\noindent\textbf{Student.} The image expansion says that a step $V_0$ applied to a line of total resistance $R$ and total capacitance $C$ produces at the open far end
\begin{equation}
u_0\equiv\frac{v}{V_0}=2\sum_{n=0}^{\infty}(-1)^n\operatorname{erfc}\bigl[(2n+1)z\bigr],
\qquad z=\sqrt{\frac{RC}{4t}} .
\label{eq:ideal}
\end{equation}
I want to use it for a cobalt local line driven by a very strong buffer. But a strong buffer still has an output resistance, and the formula contains none. Where did it go?

\medskip\noindent\textbf{Lecturer.} It was set to zero. Let us restore it and keep the other premises. The line occupies $0\le x\le L$ and has constant resistance $r$ and capacitance $c$ per unit length, so $R=rL$ and $C=cL$. It has no inductance and no leakage, the surrounding conductors are grounded, and it starts uncharged. No current leaves the end $x=L$. The buffer is a voltage source that jumps from zero to $V_0$ at $t=0$, in series with a constant resistance $R_s$.

With the current $i$ counted towards the far end, Ohm's law and charge conservation read $\partial_x v=-ri$ and $\partial_x i=-c\,\partial_t v$. In the variables $\xi=x/L$ and $\theta=t/(RC)$ they combine into
\begin{equation}
\partial_\theta v=\partial_\xi^2 v,
\qquad \partial_\xi v=0\quad\text{at }\xi=1 .
\label{eq:diffusion}
\end{equation}
Take the Laplace transform in $\theta$, marked by a hat, with variable $p$ and $q=\sqrt p$, $\operatorname{Re}q>0$. The solution that satisfies the open-end condition is $\hat v=A\cosh[q(1-\xi)]$.

\medskip\noindent\textbf{Student.} The buffer has not appeared yet, so it must be what fixes $A$.

\medskip\noindent\textbf{Lecturer.} Yes, and this is where the assumption enters. At the near end $v=V_0-R_s i$, which is
\begin{equation}
v-\epsilon\,\partial_\xi v=V_0\quad\text{at }\xi=0,
\qquad \epsilon=\frac{R_s}{R}.
\label{eq:driver}
\end{equation}
Inserting the solution gives $A(\cosh q+\epsilon q\sinh q)=V_0/p$. The far-end response $u=v(L,t)/V_0$ therefore has the transform
\begin{equation}
\hat u=\frac{1}{pD},\qquad D=\cosh q+\epsilon q\sinh q .
\label{eq:transform}
\end{equation}
Write $2D=(1+\epsilon q)e^{q}+(1-\epsilon q)e^{-q}$ and expand in a geometric series:
\begin{equation}
\hat u=\frac{2}{p\,(1+\epsilon q)}\sum_{n=0}^{\infty}\Gamma^n e^{-(2n+1)q},
\qquad \Gamma=\frac{\epsilon q-1}{\epsilon q+1}.
\label{eq:images}
\end{equation}
It converges because $|\Gamma|\le1$ and $|e^{-2q}|<1$. The resistance acts in two places: the factor $1/(1+\epsilon q)$ reduces what is launched into the line, and each further image carries one more factor $\Gamma$. For $\epsilon=0$ these factors are $1$ and $-1$. The transform pair
\begin{equation}
\frac{e^{-aq}}{p}\ \longleftrightarrow\ \operatorname{erfc}(az),
\qquad z=\frac{1}{2\sqrt\theta},\quad a>0,
\label{eq:pair}
\end{equation}
then returns Eq.~\eqref{eq:ideal}, alternating signs included.

\medskip\noindent\textbf{Student.} Before we correct it, I need to know that the first term really controls the onset. There are infinitely many others.

\medskip\noindent\textbf{Lecturer.} Define
\begin{equation}
g(w)=e^{w^2}\operatorname{erfc}w=\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2-2wy}\,dy .
\label{eq:g}
\end{equation}
The integral shows that for $w>0$ the function $g$ decreases, stays below $1/(w\sqrt\pi)$, and is asymptotic to that bound for large $w$. The terms of Eq.~\eqref{eq:ideal} alternate and shrink, so the error of keeping the first is below $2\operatorname{erfc}3z$. Since $g(3z)<g(z)$, this is less than $e^{-8z^2}$ times the first term. For $t\ll RC/4$, that is for large $z$,
\begin{equation}
u_0\simeq2\operatorname{erfc}z\simeq4\sqrt{\frac{t}{\pi RC}}\;\exp\!\left(-\frac{RC}{4t}\right).
\label{eq:onset}
\end{equation}

\medskip\noindent\textbf{Student.} Now let $\epsilon$ be small but finite. Each image gets a different factor, so I do not expect a simple correction.

\medskip\noindent\textbf{Lecturer.} Expand the factor of the $n$th image:
\begin{equation}
\frac{\Gamma^n}{1+\epsilon q}
=(-1)^n\frac{(1-\epsilon q)^n}{(1+\epsilon q)^{n+1}}
=(-1)^n\bigl[1-(2n+1)\epsilon q+O(\epsilon^2)\bigr].
\end{equation}
Differentiating Eq.~\eqref{eq:pair} with respect to $a$ shows that $qe^{-aq}/p$ is the transform of $(2z/\sqrt\pi)e^{-a^2z^2}$. At fixed $\theta>0$ we thus have $u=u_0+\epsilon u_1+O(\epsilon^2)$, with
\begin{equation}
u_1=-\frac{4z}{\sqrt\pi}\sum_{n=0}^{\infty}(-1)^n(2n+1)\,e^{-(2n+1)^2z^2}.
\label{eq:u1}
\end{equation}
Now apply $z\,d/dz$ to Eq.~\eqref{eq:ideal}: the same series appears, term by term. Because $z\propto\theta^{-1/2}$,
\begin{equation}
u_1=z\frac{du_0}{dz}=-2\theta\frac{du_0}{d\theta}.
\label{eq:stretch}
\end{equation}
To first order the whole waveform is stretched in time by the factor $1+2\epsilon$.

For the delay, let $\theta_f$ be the scaled time at which the ideal response reaches a level $f$ with positive slope, and let $t_f$ be the time at which the line with the resistive buffer reaches it. Expanding $u=f$ about $\theta_f$ gives a shift $\delta\theta$ that obeys $\delta\theta\,du_0/d\theta+\epsilon u_1=0$. The slope cancels, leaving $\delta\theta=2\epsilon\theta_f$, or
\begin{equation}
t_f=\theta_f RC\,\bigl[1+2\epsilon+O(\epsilon^2)\bigr]
\simeq\theta_f\,(RC+2R_sC).
\label{eq:delay}
\end{equation}
The relative correction $2R_s/R$ is the same for each such level.

\medskip\noindent\textbf{Student.} That looks suspicious. Since $RC\propto L^2$, I would get the same stretch by lengthening the line by $\epsilon L$. The extra piece has the resistance $R_s$, but it also has a capacitance $\epsilon C$ that your buffer lacks.

\medskip\noindent\textbf{Lecturer.} That capacitance shows up one order later. The lengthened line has the denominator
\begin{equation}
\cosh[(1+\epsilon)q]=D+\tfrac12\epsilon^2q^2\cosh q+O(\epsilon^3),
\end{equation}
so that
\begin{equation}
\hat u=\frac{1+\tfrac12\epsilon^2p}{p\cosh[(1+\epsilon)q]}+O(\epsilon^3).
\end{equation}
Without the extra term in the numerator this is the transform of $u_0\bigl(\theta/(1+\epsilon)^2\bigr)$. Multiplication by $p$ differentiates a function that starts from zero, so to this order the extra term advances the response by $\epsilon^2/2$ in $\theta$. Hence
\begin{equation}
\frac{t_f}{RC}=(1+\epsilon)^2\theta_f-\frac{\epsilon^2}{2}+O(\epsilon^3).
\label{eq:second}
\end{equation}
The subtracted time is $\tfrac12R_s\,\epsilon C$, half the product of the resistance and the capacitance of your extra piece. The leading error of Eq.~\eqref{eq:delay} is therefore $\epsilon^2(\theta_f-\tfrac12)RC$.

\medskip\noindent\textbf{Student.} I still object to the expansion. You expanded in $\epsilon q$, and the inversion involves arbitrarily large $q$. A small $\epsilon$ need not mean a small correction at early times, which is where I wanted to use the first image.

\medskip\noindent\textbf{Lecturer.} The objection holds: the expansion is not uniform in time. Divide the first term of $\epsilon u_1$ by the first term of $u_0$:
\begin{equation}
\frac{\epsilon u_1}{u_0}\simeq-\frac{2\epsilon z}{\sqrt\pi\,g(z)}\simeq-\kappa,
\qquad \kappa=2\epsilon z^2=\frac{R_sC}{2t},
\label{eq:kappa}
\end{equation}
where the second step takes $z$ large. At the onset the relative change of the voltage is governed by $\kappa$. Since $g(z)<1/(z\sqrt\pi)$, the middle expression exceeds $\kappa$ in magnitude. For $t\le R_sC/2$ the first image with its first-order correction is therefore negative.

The remedy is to keep the launch factor unexpanded. Use
\begin{equation}
\frac{1}{1+\epsilon q}=\int_0^\infty e^{-y}\,e^{-\epsilon qy}\,dy
\end{equation}
in the $n=0$ term of Eq.~\eqref{eq:images}, and invert under the integral with Eq.~\eqref{eq:pair}. The first image becomes
\begin{equation}
u^{(0)}=2\int_0^\infty e^{-y}\operatorname{erfc}\bigl[(1+\epsilon y)z\bigr]\,dy ,
\label{eq:first}
\end{equation}
which is positive at every $t>0$. In terms of $g$, its ratio to the ideal first image is
\begin{equation}
\frac{u^{(0)}}{2\operatorname{erfc}z}
=\int_0^\infty e^{-(1+\kappa)y-\kappa\epsilon y^2/2}\,
\frac{g\bigl((1+\epsilon y)z\bigr)}{g(z)}\,dy
<\frac{1}{1+\kappa}.
\label{eq:ratio}
\end{equation}
The inequality holds for $\epsilon>0$ because $g$ decreases. If $z\to\infty$ at fixed $\kappa$, then $\epsilon\to0$, the quotient of the two $g$'s tends to one, and by dominated convergence the ratio tends to its bound. In that limit
\begin{equation}
u^{(0)}\simeq\frac{4}{1+R_sC/(2t)}\sqrt{\frac{t}{\pi RC}}\;\exp\!\left(-\frac{RC}{4t}\right).
\label{eq:newonset}
\end{equation}
The buffer changes the prefactor of the onset and leaves the exponent as it was. Expanding the prefactor for $\kappa\ll1$ recovers Eq.~\eqref{eq:kappa}.

\medskip\noindent\textbf{Student.} All of this came from rearranging one transform. I would like to check it against a solution that uses neither images nor small $\epsilon$.

\medskip\noindent\textbf{Lecturer.} Then invert Eq.~\eqref{eq:transform} by residues. Equations~\eqref{eq:diffusion} and \eqref{eq:driver} define a Sturm--Liouville problem with positive eigenvalues, so the zeros of $D$ lie at $p=-\lambda_m^2$, where $\cos\lambda_m=\epsilon\lambda_m\sin\lambda_m$. There is one root between $m\pi$ and $(m+\tfrac12)\pi$ for each $m=0,1,2,\dots$ The pole at $p=0$ contributes $1$. At the others $p\,dD/dp=\tfrac12\lambda\,dD/d\lambda$, with $D=\cos\lambda-\epsilon\lambda\sin\lambda$, and so
\begin{equation}
u=1-\sum_{m=0}^{\infty}
\frac{2\,e^{-\lambda_m^2\theta}}
{\lambda_m\bigl[(1+\epsilon)\sin\lambda_m+\epsilon\lambda_m\cos\lambda_m\bigr]} .
\label{eq:modes}
\end{equation}
We shall evaluate this with ten modes.

\medskip\noindent\textbf{Student.} So how large is the correction for my cobalt line?

\medskip\noindent\textbf{Lecturer.} We represent it by a model metal line whose parameters are all assumed, so the results belong to the model and are not data on cobalt. Assume an effective resistivity $\rho=200\ \Omega\,\mathrm{nm}$, a width $W=20$~nm, a height $H=40$~nm, a length $L=20\ \mu\mathrm{m}$ and $c=0.2\ \mathrm{fF}/\mu\mathrm{m}$. For the buffer assume $R_s=100\ \Omega$. With $r=\rho/(WH)$ we get $R=5000\ \Omega$, $C=4$~fF, $RC=20$~ps and $\epsilon=0.020$.

Equation~\eqref{eq:delay} then lengthens the delays by $4.0$\%. Here are the crossing times, in picoseconds, from Eqs.~\eqref{eq:ideal}, \eqref{eq:delay} and \eqref{eq:modes}.

\begin{center}
\begin{tabular}{ccccc}
\hline
level $f$ & $\theta_f$ & ideal source & first order & mode sum\\
\hline
$1/10$ & $0.1302$ & $2.603$ & $2.707$ & $2.704$\\
$1/2$ & $0.3787$ & $7.575$ & $7.878$ & $7.877$\\
$9/10$ & $1.031$ & $20.622$ & $21.447$ & $21.451$\\
\hline
\end{tabular}
\end{center}

At half swing the first correction is $0.303$~ps. The mode sum minus the first-order time is $-0.96$~fs, and the second-order term of Eq.~\eqref{eq:second} predicts $-0.97$~fs.

\medskip\noindent\textbf{Student.} Those are times at fixed voltage. My objection concerned the voltage at a fixed early time.

\medskip\noindent\textbf{Lecturer.} For this line the onset scale is $RC/4=5$~ps, and $\kappa$ reaches one at $R_sC/2=0.20$~ps. The next table compares the first-order change from Eq.~\eqref{eq:u1} with the change given by the mode sum.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (ps) & $u_0$ & $\kappa$ & $\epsilon u_1/u_0$ (\%) & $u/u_0-1$ (\%)\\
\hline
$0.5$ & $0.0000155$ & $0.40$ & $-41.8$ & $-29.8$\\
$1$ & $0.00313$ & $0.20$ & $-21.7$ & $-18.1$\\
$2$ & $0.0507$ & $0.10$ & $-11.6$ & $-10.5$\\
$5$ & $0.315$ & $0.04$ & $-5.3$ & $-5.1$\\
$10$ & $0.629$ & $0.02$ & $-2.9$ & $-2.9$\\
\hline
\end{tabular}
\end{center}

In the first row the first-order term overstates the reduction. There the unexpanded first image, Eq.~\eqref{eq:first}, is $0.7024$ times the ideal one, the mode sum gives $u/u_0=0.7024$, and the bound $1/(1+\kappa)$ is $0.7143$.

Towards earlier times the first-order voltage falls away from the mode sum and turns negative near $t=R_sC/2$, while the unexpanded first image stays positive, just below its bound $1/(1+\kappa)$. The figure shows this for our line, with $\epsilon=0.020$ and $RC=20$ ps, by plotting $1+\epsilon u_1/u_0$ and the ratio of Eq.~\eqref{eq:ratio} against time. The points are the mode-sum values of $u/u_0$ at the five times of the table, and the unexpanded first image follows them closely.

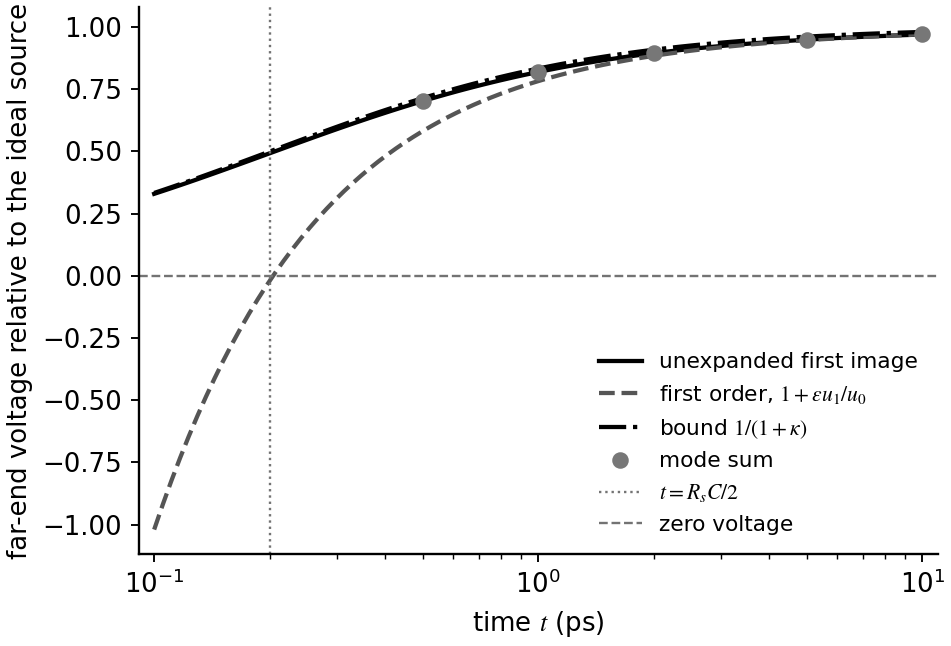

\medskip\noindent\textbf{Student.} Then the same resistor costs $4.0$\% in delay and $30$\% in early voltage. How can both follow from one stretch of the time axis?

\medskip\noindent\textbf{Lecturer.} By Eq.~\eqref{eq:stretch}, the first-order relative change of the voltage is $-2\epsilon$ times the logarithmic slope $d\ln u_0/d\ln t$. On the exponential onset this slope grows as $z^2$, and in the first row it is $10.5$. Reading the time at a fixed level divides that slope out again.

So ``very strong'' has two meanings. To keep the first-order delay correction below a fraction $\eta$, you need $R_s<\eta R/2$. For $\eta=1$\% that is $R_s<25\ \Omega$ on our line, or a length above $80\ \mu\mathrm{m}$ with our buffer. To use the exponential form of Eq.~\eqref{eq:onset} for the onset voltage itself, you need $\kappa\ll1$ as well as large $z$, which confines the time to the window
\begin{equation}
\frac{R_sC}{2}\ll t\ll\frac{RC}{4}.
\end{equation}